Longest polygranular cluster in near-bamboo lines: limits and scaling

PROBLEM

A model chip has 10⁶ Cu segments, each of length L = 20 µm. Along a segment, bamboo parts alternate with polygranular clusters. In a bamboo part the grain boundaries cross the line; in a cluster they form a connected path along it. In the model, atoms move along the line through the clusters alone, and the bamboo parts block them.

Data and premises:

1. The cluster lengths are independent and exponentially distributed with the assumed mean l₀ = 0.5 µm. The chance that a cluster is longer than z is exp(−z/l₀).
2. One cluster and the bamboo part after it have the assumed mean combined length d = 4 µm. The number of clusters on the chip is taken as fixed, N = SL/d, where S is the number of segments.
3. In the steady state of a blocked cluster, the stress gradient balances the electron wind, so the stress difference between its ends is proportional to the current density j times the cluster length. A threshold in this difference is therefore a threshold p in the product. The assumed value is p = 3000 A/cm.
4. The current density has the given magnitude j = 3 × 10⁶ A/cm² in every segment. The critical length is l_B = p/j.

No measured property of copper enters. All numerical results belong to the model.

Notation: m is the longest cluster length, ⟨m⟩ its mean, P the chance that all N clusters are shorter than l_B, and ln the natural logarithm. H_N = 1 + 1/2 + … + 1/N is the harmonic number, and γ = 0.577 is the limit of H_N − ln N. Parts (a) to (e) put no upper bound on a cluster length; part (f) adds the bound L.

(a) DIMENSIONAL ANALYSIS [3 marks]

Task: find the dimensionless groups.

The mean ⟨m⟩ depends on one length, l₀, and one pure number, N. Hence

⟨m⟩ = l₀ f(N).

The chance P depends on l₀, l_B and N. It is itself a pure number, so

P = g(x, N), with x = l_B/l₀ = p/(j l₀).

The last form is dimensionless because p is a current per length and j a current per area. At fixed N, the current density and the mean cluster length therefore act on P through their product j l₀. The quantities S, L and d act through N = SL/d.

For the chip, N = 5.0 × 10⁶, l_B = 10 µm and x = 20.

(b) THE MEAN LONGEST CLUSTER: SMALL AND LARGE N [6 marks]

Task: find f(N), its limits and the spread of m.

All N lengths are below z with chance [1 − exp(−z/l₀)]^N. The mean of a positive quantity is the integral of its chance to exceed z, so with s = z/l₀

⟨m⟩/l₀ = ∫₀^∞ [1 − (1 − e^(−s))^N] ds.

Put u = 1 − e^(−s), so that ds = du/(1 − u):

⟨m⟩/l₀ = ∫₀¹ (1 − u^N)/(1 − u) du = ∫₀¹ (1 + u + … + u^(N−1)) du = H_N.

Thus ⟨m⟩ = l₀ H_N.

Small N: a single cluster gives l₀, and two give 3l₀/2. Going from N to N + 1 clusters adds l₀/(N + 1).

Large N: let δ_N = H_N − ln N − γ, which tends to zero. Its decrease in one step is

δ_k − δ_(k+1) = ln(1 + 1/k) − 1/(k + 1) = 1/(2k²) + O(1/k³).

Summing from k = N to infinity gives δ_N = 1/(2N) + O(1/N²), and so

⟨m⟩ = l₀ [ln N + γ + 1/(2N) + O(1/N²)].

Multiplying a large N by a factor c adds l₀ ln c to the mean. Doubling the number of segments adds l₀ ln 2 = 0.347 µm.

Spread: let all N lengths grow together from zero, each stopping at its final value. While k of them still grow, the exponential law has no memory, so the next stop comes after an independent exponential increment with mean l₀/k and variance (l₀/k)². The longest length is the sum of these increments. Therefore

var(m) = l₀² (1 + 1/4 + … + 1/N²) = l₀² [π²/6 − 1/N + O(1/N²)].

The standard deviation tends to πl₀/√6, while the mean grows as ln N. The relative spread falls as π/(√6 ln N).

Numbers: one segment with its N = 5 clusters has ⟨m⟩ = 1.14 µm. The whole chip has ⟨m⟩ = 8.00 µm, with standard deviation 0.641 µm.

(c) THE CHANCE P: SMALL AND LARGE x [6 marks]

Task: expand P in both limits of x = l_B/l₀.

Independence gives

P = (1 − e^(−x))^N.

Small x: the expansion 1 − e^(−x) = x(1 − x/2 + x²/6 − …) leads to

ln P = N [ln x − x/2 + x²/24 + O(x⁴)].

The leading form is the power law P = x^N. Its first correction is the factor exp(−Nx/2), so the power law itself, and not merely its logarithm, requires Nx ≪ 1.

Large x: define the expected number of clusters longer than l_B,

μ = N e^(−x).

The binomial expansion gives

1 − P = μ − (μ²/2)(1 − 1/N) + O(μ³).

The leading form 1 − P = μ requires μ ≪ 1. This is stronger than x ≫ 1 when N is large.

Crossover for one cluster: the leading forms of 1 − e^(−x) are x and 1. They meet at x = 1, that is, at l_B = l₀. For the whole chip, log₁₀ P at this point is −9.96 × 10⁵.

Numbers: the chip has μ = 0.0103 and 1 − P = 0.0103.

(d) THE CHANCE P: SMALL AND LARGE N [4 marks]

Task: find the number of clusters at which P has fallen to 1/e at fixed x.

Write P as an exponential in N:

P = exp(−N/N₁), with N₁ = −1/ln(1 − e^(−x)).

For N ≪ N₁ this gives P = 1 − N/N₁ + N²/(2N₁²) − …; for N ≫ N₁ it is exponentially small. The crossover lies at N = N₁, where P = 1/e.

For large x, put v = e^(−x). Then −ln(1 − v) = v + v²/2 + O(v³), and its reciprocal is

N₁ = e^x − 1/2 + O(e^(−x)).

For small x, part (c) gives 1/N₁ = ln(1/x) + x/2 + O(x²). Then N₁ is below one, and even a single cluster is unlikely to be subcritical.

Numbers: at the given current density N₁ = 4.85 × 10⁸. This corresponds to 9.70 × 10⁷ segments of the given length, more than the chip has.

(e) CROSSOVER IN CURRENT DENSITY AND IN MEAN CLUSTER LENGTH [7 marks]

Task: locate the change from P near 1 to P near 0, find its width, and set a current limit.

Location: the probability density of s = m/l₀ is N e^(−s)(1 − e^(−s))^(N−1). For N > 1, setting the derivative of its logarithm to zero gives

−1 + (N − 1)e^(−s)/(1 − e^(−s)) = 0, hence N e^(−s) = 1.

The most probable longest length is thus l₀ ln N. If l_B equals this length, then μ = 1. This defines the crossover

x* = ln N, j* = p/(l₀ ln N).

At fixed j and N, the same condition gives l₀* = l_B/ln N.

Shape: set x = ln N + y and hold y fixed while N grows. Then

P = (1 − e^(−y)/N)^N = exp(−e^(−y)) [1 − e^(−2y)/(2N) + O(1/N²)].

At y = 0 the limit is P = 1/e. For P = 1/2, solving the original formula gives

x_half = −ln(1 − 2^(−1/N)) = ln N − ln(ln 2) + (ln 2)/(2N) + O(1/N²).

Width: in the limit of large N, P = 9/10 and P = 1/10 are separated in x by

w = ln[ln 10/ln(10/9)] = 3.08.

The width in l_B is w l₀, independent of N. Relative to the crossover position it is w/ln N, so the transition sharpens logarithmically as the chip grows.

Sensitivity: from μ = N exp[−p/(j l₀)],

d ln μ/d ln j = p/(j l₀) = x.

The same derivative holds for l₀ at fixed N. If j rises by one tenth, x becomes 10x/11 and μ is multiplied by exp(x/11). At the given current density this factor is 6.16.

Current limit: let ε be the allowed chance of at least one cluster that is not subcritical. The condition P = 1 − ε gives

x_ε = −ln[1 − (1 − ε)^(1/N)] = ln(N/ε) − ε/2 + O(ε²) + O(ε/N),

j_ε = p/(l₀ x_ε).

Numbers: j* = 3.89 × 10⁶ A/cm², and P = 1/2 at 3.80 × 10⁶ A/cm². P falls from 9/10 to 1/10 between 3.39 × 10⁶ and 4.11 × 10⁶ A/cm². At the given current density l₀* = 0.648 µm. For a given tolerance ε = 0.001, the limit is j_ε = 2.69 × 10⁶ A/cm².

The plot below shows 1 − P and its leading form μ against the current density, with N = 5.0 × 10⁶, l₀ = 0.5 µm and p = 3000 A/cm held fixed. The two curves coincide at low current density and separate near j*, where 1 − P levels off towards 1 while μ keeps growing. At the given current density 1 − P lies above the tolerance ε, which it meets at j_ε.

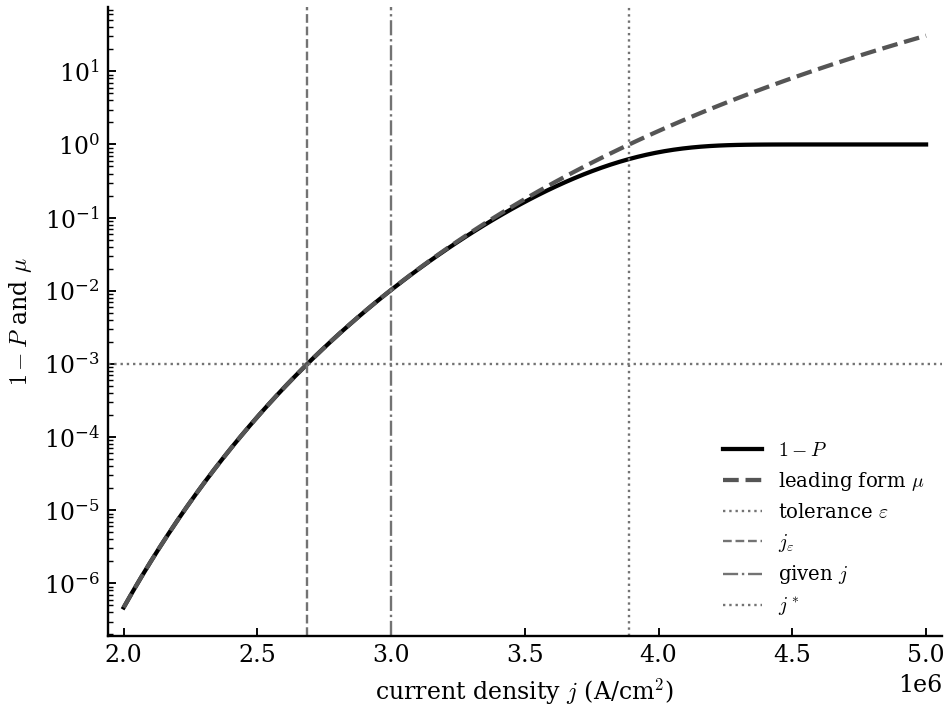

Values across the crossover:

j (A/cm²) | l_B (µm) | μ | 1 − P
2.50 × 10⁶ | 12 | 1.89 × 10⁻⁴ | 1.89 × 10⁻⁴
3 × 10⁶ | 10 | 0.0103 | 0.0103
4.00 × 10⁶ | 7.50 | 1.53 | 0.783
5.00 × 10⁶ | 6 | 30.7 | 1

(f) FINITE SEGMENT LENGTH [7 marks]

Task: bound every cluster by L and find when this matters.

Further premise: each exponential length above L is replaced by L. The N bounded lengths remain independent, and the position of a cluster in its segment does not enter. The new dimensionless group is λ = L/l₀.

The integral of part (b) now ends at s = λ. The same substitution gives

⟨m_L⟩/l₀ = ∫₀^λ [1 − (1 − e^(−s))^N] ds = U + U²/2 + … + U^N/N, with U = 1 − e^(−λ).

Short segments: at fixed N and λ → 0, the subtracted term in the integrand is s^N to leading order. Hence

⟨m_L⟩ = L [1 − λ^N/(N + 1) + …].

Long segments: the missing part of the integral runs from λ to infinity. Expanding its integrand in e^(−s) gives

⟨m_L⟩/l₀ = H_N − N e^(−λ) + N(N − 1)e^(−2λ)/4 − …

Since 1 − (1 − v)^N ≤ Nv for 0 ≤ v ≤ 1, the reduction of ⟨m⟩/l₀ is at most N e^(−λ). For the chip this bound is 2.12 × 10⁻¹¹.

Crossover at fixed N: the leading forms L and l₀ H_N meet at λ = H_N. There, for large N, the mean lies below both forms by

l₀ ∫_γ^∞ [1 − exp(−e^(−y))] dy = 0.492 l₀.

This follows by putting s = ln N + y in the missing integral.

Crossover at fixed S and d: N = SL/d changes with L, so the condition must be solved self-consistently. For large N it reads

L* = l₀ [ln(SL*/d) + γ].

The root with N ≫ 1 is L* = 7.51 µm. The given segments are longer, so the chip lies on the side where ⟨m⟩ grows logarithmically with L.

Effect on P: if l_B ≤ L, replacing longer lengths by L does not change whether a length is below l_B, and the formula of part (c) stands. If l_B > L, every cluster is subcritical and P = 1. The bound therefore creates a second threshold,

j_L = p/L = 1.50 × 10⁶ A/cm².

Below j_L, P = 1 for every N and l₀. At j_L it drops by 1 − (1 − e^(−λ))^N, which is at most N e^(−λ).

(g) SUMMARY OF REGIMES [3 marks]

Task: order the regimes by current density and state the result for the chip.

j < p/L: the segment length alone ensures P = 1.

p/L ≤ j, with μ ≪ 1: 1 − P = N exp[−p/(j l₀)] to leading order.

j near p/(l₀ ln N): P follows exp(−e^(−y)) with y = p/(j l₀) − ln N, for large N.

j ≫ p/l₀: ln P = −N ln(j l₀/p) to leading order. The boundary p/l₀ is 6.00 × 10⁷ A/cm² for the chip.

The given current density lies in the second regime. The mean longest cluster, 8.00 µm, is shorter than the critical length, 10 µm. The chance that at least one of the N clusters is not subcritical is nevertheless 0.0103, because m varies from chip to chip. This chance exceeds the tolerance ε of part (e), so the current density must be lowered to j_ε to meet it.